Ideality factor from bias-dependent charging of interface states

A metal and an n-type semiconductor are separated by a thin oxide. Forward bias changes the charge of the depletion layer and of the interface states, and with it the voltage across the oxide. The barrier seen by electrons then depends on bias, and this dependence sets the ideality factor n. If a density of states D_m is in equilibrium with the metal and a density D_s with the semiconductor, the result is

n = 1 + (d/ε_i)(ε_s/W + q²D_s) / (1 + q²D_m d/ε_i).

Here d and ε_i are the thickness and permittivity of the oxide, ε_s is the permittivity of the semiconductor, and W is the depletion width at the bias considered. The elementary charge q is positive. D_m and D_s are numbers of states per area and per energy, so that q²D is a capacitance per area.

1. Premises and conventions

The metal fills x < −d, the oxide −d < x < 0 and the semiconductor x > 0. All quantities depend on x alone, and the contact is in a steady state.

(a) The oxide contains no charge. The interface states and any fixed sheet charge Q_f lie in the plane x = 0. Q_f does not change with bias; it may include a polarisation charge.

(b) The semiconductor has a uniform density N of ionised donors. Its space charge is described by the depletion approximation: charge density qN for 0 < x < W and zero beyond W.

(c) The voltage V is that of the metal relative to the semiconductor bulk, without any series voltage drop. Forward bias is V > 0. The Fermi levels in electron energy obey E_Fm = E_Fs − qV.

(d) The electron quasi-Fermi level is flat at E_Fs from the bulk to the semiconductor surface. Electrons at the surface follow Boltzmann statistics and cross to the metal by thermionic emission, with an oxide transmission factor independent of bias.

(e) Each interface state has a fixed energy relative to the conduction-band edge at the surface, E_c(0), and is filled independently of the others. One group takes its occupation from E_Fm, the other from E_Fs. Current carried by the states is left out.

(f) Image-force lowering and other bias-dependent changes of the barrier, apart from the oxide voltage, are left out.

Let qV_n be the distance from E_Fs up to the conduction-band edge in the neutral bulk, and let ψ > 0 be the upward band bending in volts. Then

E_c(0) = E_Fs + q(V_n + ψ).

The barrier in volts, measured from the metal Fermi level, is

B = [E_c(0) − E_Fm]/q = V_n + ψ + V.

Since V_n is constant,

dψ/dV = dB/dV − 1.   (1)

2. From the barrier to the ideality factor

The electron flux from the semiconductor is proportional to the electron density at its surface, hence to exp[−q(V_n + ψ)/kT] = exp[−q(B − V)/kT]. The flux from the metal over the same barrier is proportional to exp(−qB/kT). The two prefactors are equal, because the fluxes must cancel when the Fermi levels coincide. With a bias-independent prefactor K, the current density is

J = K exp(−qB/kT) [exp(qV/kT) − 1].

Factoring exp(qV/kT) out of the bracket gives

J / [1 − exp(−qV/kT)] = K exp[q(V − B)/kT].

The local ideality factor is defined by the logarithmic slope of the left side:

1/n = (kT/q) d/dV ln{ J / [1 − exp(−qV/kT)] }.

This definition removes the reverse flux from the slope. Differentiating the logarithm of the right side gives

1/n = 1 − dB/dV.   (2)

By (1), this is also 1/n = −dψ/dV. A fraction 1/n of a small increase in bias reduces the band bending, and the remaining fraction 1 − 1/n raises the barrier.

3. Charge balance across the oxide

Let Φ_m be the metal work function and χ the electron affinity of the semiconductor, both energies. The local vacuum level is E_Fm + Φ_m at the metal surface and E_c(0) + χ at the semiconductor surface. The electrostatic potential at x = 0 therefore exceeds that at x = −d by

Δ = (Φ_m − χ)/q − B.   (3)

Premise (a) makes the oxide field uniform and equal to −Δ/d in the +x direction. The field vanishes inside the metal, so Gauss's law gives a metal surface charge per area −ε_iΔ/d. The field also vanishes in the neutral semiconductor, so the total charge is zero. With C_i = ε_i/d,

C_i Δ = Q_m + Q_s + Q_f + Q_d.   (4)

Q_m and Q_s are the charges in the two groups of interface states, and Q_d is the depletion charge. The charge Q_m resides at x = 0 even though its occupation follows the metal; it is distinct from the metal surface charge.

4. Response of the depletion charge

In the depletion layer, Poisson's equation with zero field at x = W gives a field of magnitude qN(W − x)/ε_s. Its integral from 0 to W is the band bending:

ψ = qNW²/(2ε_s).

The charge is Q_d = qNW. Differentiating both expressions with respect to W,

dQ_d/dψ = qN / (qNW/ε_s) = ε_s/W ≡ C_d.   (5)

5. Response of the interface states

Let u = E − E_c(0) be the energy of a state relative to the band edge at the surface, and let f(z) = 1/[1 + exp(z/kT)]. A state in the metal group lies at E − E_Fm = u + qB, so the number of electrons in this group per area is

N_m = ∫ D_m(u) f(u + qB) du.

The limits of integration are fixed in u. Each added electron changes the charge by −q, whether the state is a donor or an acceptor. Hence Q_m equals a constant minus qN_m, and

dQ_m/dB = −q² ∫ D_m(u) f′(u + qB) du = q² D̄_m,

where

D̄_m = ∫ D_m(u) [−f′(u + qB)] du.

The function −f′ is positive and has unit integral over all energies. D̄_m is thus the density of states weighted thermally about the metal Fermi level. For a density that is constant over the energies where −f′ contributes, D̄_m is that constant.

A state in the semiconductor group lies at E − E_Fs = u + q(B − V). The same steps, with B − V in place of B, give

dQ_s/d(B − V) = q² D̄_s,

where D̄_s is weighted about E_Fs. The bars are dropped from here on, and

C_m = q²D_m,   C_s = q²D_s.

The two groups differ in the variable that drives them. Metal-tied states respond to the barrier B. Semiconductor-tied states respond to B − V = V_n + ψ, which is the variable that also drives the depletion charge.

6. The ideality factor

Write b = dB/dV. Differentiating (4) with respect to V, with Φ_m, χ and Q_f constant, gives

−C_i b = C_m b + C_s(b − 1) + C_d(b − 1).

The left side follows from (3), and the last term from (1) and (5). Collecting the terms in b,

b (C_i + C_m + C_s + C_d) = C_s + C_d,

b = (C_s + C_d) / (C_i + C_m + C_s + C_d).   (6)

Therefore

1 − b = (C_i + C_m) / (C_i + C_m + C_s + C_d),

and (2) yields

n = 1 + (C_d + C_s) / (C_i + C_m).   (7)

Dividing numerator and denominator by C_i = ε_i/d restores the form stated at the beginning:

n = 1 + (d/ε_i)(ε_s/W + q²D_s) / (1 + q²D_m d/ε_i).

Equation (7) is the rule of a capacitive divider. The oxide and the metal-tied states act in parallel between the metal and the interface; the depletion layer and the semiconductor-tied states act in parallel between the interface and the semiconductor bulk.

At fixed W, the derivatives are

∂n/∂C_m = −(C_d + C_s)/(C_i + C_m)² < 0,

∂n/∂C_s = 1/(C_i + C_m) > 0.

Metal-tied states lower n toward 1, and semiconductor-tied states raise it. Without interface states, n = 1 + ε_s d/(ε_i W). For d → 0 with the other quantities fixed, C_i grows without bound and n → 1. If both densities grow without bound at a fixed ratio, n → 1 + D_s/D_m.

7. What pinning adds to the ideality factor

The response of the barrier to the metal work function at fixed bias defines the pinning parameter

S = q ∂B/∂Φ_m.

Let the oxide, the state densities and Q_f stay the same when Φ_m changes. At fixed V, B, B − V and ψ change by equal amounts, so (4) gives

C_i(1 − S) = (C_m + C_s + C_d) S,

S = C_i / (C_i + C_m + C_s + C_d).   (8)

At given W, S depends on the sum D_m + D_s, whereas n depends on how the sum is divided. Multiplying (7) by (8),

nS = C_i/(C_i + C_m).

The two densities follow from n and S taken at the same operating point:

q²D_m = C_i [1/(nS) − 1],

q²D_s = C_i (n − 1)/(nS) − ε_s/W.

From n alone, (7) gives a single relation between them:

q²D_s = (n − 1)(C_i + q²D_m) − ε_s/W.   (9)

Setting D_m = 0 in (9) gives an apparent density D_app = D_s − (n − 1)D_m. For n > 1 and D_m > 0, this underestimates D_s.

8. States that exchange electrons with both sides

Suppose now that every state of a uniform density D exchanges electrons with both sides. Let its occupation p relax toward the metal value f_m with time τ_m and toward the semiconductor value f_s with time τ_s, both times being independent of energy and bias. In the steady state,

(f_m − p)/τ_m + (f_s − p)/τ_s = 0,

so that

p = w f_m + (1 − w) f_s,   w = τ_s/(τ_m + τ_s).

The charge is linear in p. The states therefore act as densities D_m = wD and D_s = (1 − w)D, and (7) becomes

n = 1 + [C_d + (1 − w)q²D] / [C_i + w q²D].

Its derivative with respect to q²D at fixed W is

[(1 − w)C_i − wC_d] / (C_i + w q²D)².

The sign changes at w* = C_i/(C_i + C_d). For w < w*, additional states raise n; for w > w*, they lower it. At w = w*, n keeps its value without states, 1 + C_d/C_i.

9. Depletion width at a given bias

Equation (7) needs W at the operating voltage. For constant D_m and D_s it follows from the charge balance. Let the subscript 0 denote zero bias and let U = ψ_0 − ψ be the reduction of the band bending. Then B − B_0 = V − U. Subtracting (4) at zero bias from (4) at V gives

−C_i(V − U) = C_m(V − U) − C_s U − qN(W_0 − W).

With a = C_i + C_m, this becomes

aV = (a + C_s)U + qN(W_0 − W),   U = qN(W_0² − W²)/(2ε_s).

Set g = (a + C_s)/(2ε_s). Division by qN gives a quadratic equation for W:

gW² + W = gW_0² + W_0 − aV/(qN).

Multiplication by 4g and addition of 1 completes the squares:

(1 + 2gW)² = (1 + 2gW_0)² − 4gaV/(qN).

The root with W > 0 is

W = { √[(1 + 2gW_0)² − 4gaV/(qN)] − 1 } / (2g),   (10)

where W_0 = √[2ε_sψ_0/(qN)]. The work function, the affinity and the fixed charge have cancelled. Their combined effect is contained in ψ_0.

10. Numerical illustration: Pt on n-GaN with a thin residual oxide

Consider a model Pt contact on n-GaN with the current along the c axis, at 300 K and a forward junction voltage of 0.2 V. The relative static permittivity of GaN along c is 10.4 (compiled value, Ioffe Institute). The remaining parameters are assumed: an oxide thickness of 1 nm, a relative oxide permittivity of 10, a donor density of 10¹⁷ cm⁻³ and a zero-bias band bending of 0.9 V. Each group of interface states, when present, has an assumed constant density of 10¹³ cm⁻² eV⁻¹. The results below belong to this model.

The oxide capacitance is C_i = 8.85 µF/cm², and one group of states contributes q²D = 1.60 µF/cm². The zero-bias depletion width is W_0 = 102 nm.

With both groups present, (10) gives W = 91.5 nm at the operating voltage, and C_d = ε_s/W = 0.101 µF/cm². Equation (7) then gives

n = 1 + (0.101 + 1.60) / (8.85 + 1.60) = 1.1629.

The band bending has fallen to 0.728 V, which is more than 10 kT/q. The barrier has risen by 27.9 mV from its zero-bias value. At the local slope, a tenfold increase of J/[1 − exp(−qV/kT)] takes 69.2 mV.

Repeating the calculation with the same ψ_0 and V, but with different groups present, gives:

No interface states: W = 89.8 nm, n = 1.0116, S = 0.9886.
Metal-tied states: W = 89.8 nm, n = 1.0098, S = 0.8386.
Semiconductor-tied states: W = 91.7 nm, n = 1.1923, S = 0.8387.
Both groups: W = 91.5 nm, n = 1.1629, S = 0.7282.

The second and third cases have pinning parameters that agree within one part in a thousand, yet their ideality factors differ. The semiconductor-tied states raise n, and the metal-tied states lower it, both with and without the other group.

Equation (7), with W from (10), is plotted here against the density of states in each group present, at a forward voltage of 0.2 V and a zero-bias band bending of 0.9 V, with the oxide and the doping as above. Semiconductor-tied states alone give the steepest rise of n, and adding an equal density of metal-tied states weakens it. With metal-tied states alone, n stays close to 1 over the whole range.

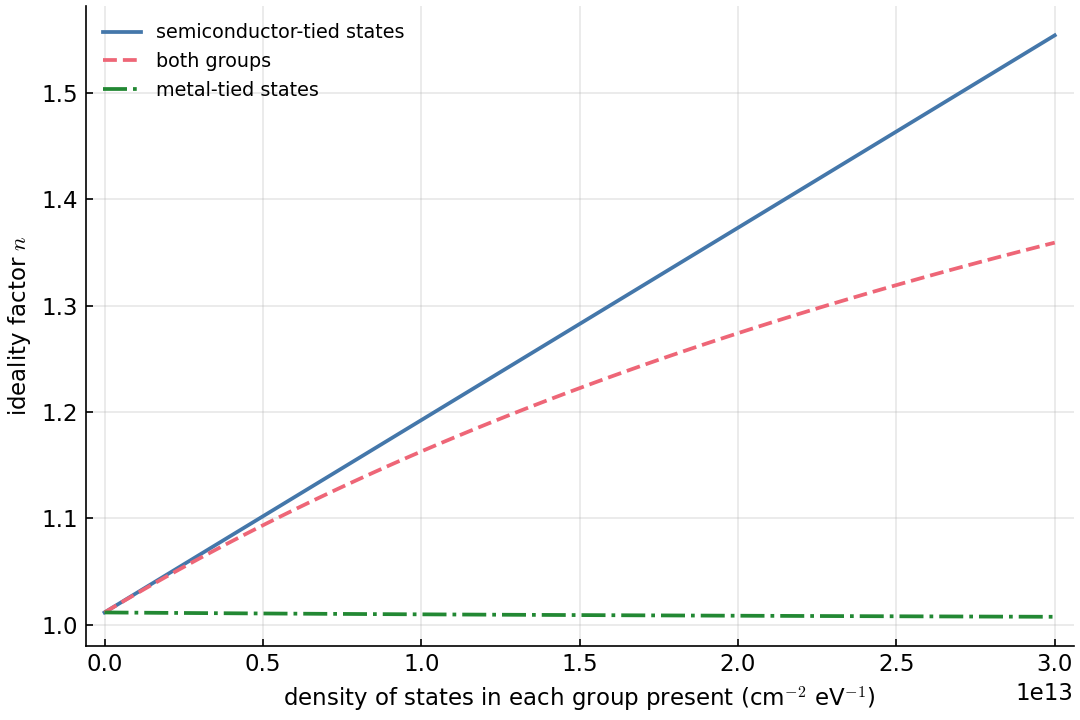

If the value of n for both groups were interpreted with D_m = 0, equation (9) would give an apparent density of 8.37 × 10¹² cm⁻² eV⁻¹, below the semiconductor-tied density put into the model. Using S together with n recovers both input densities.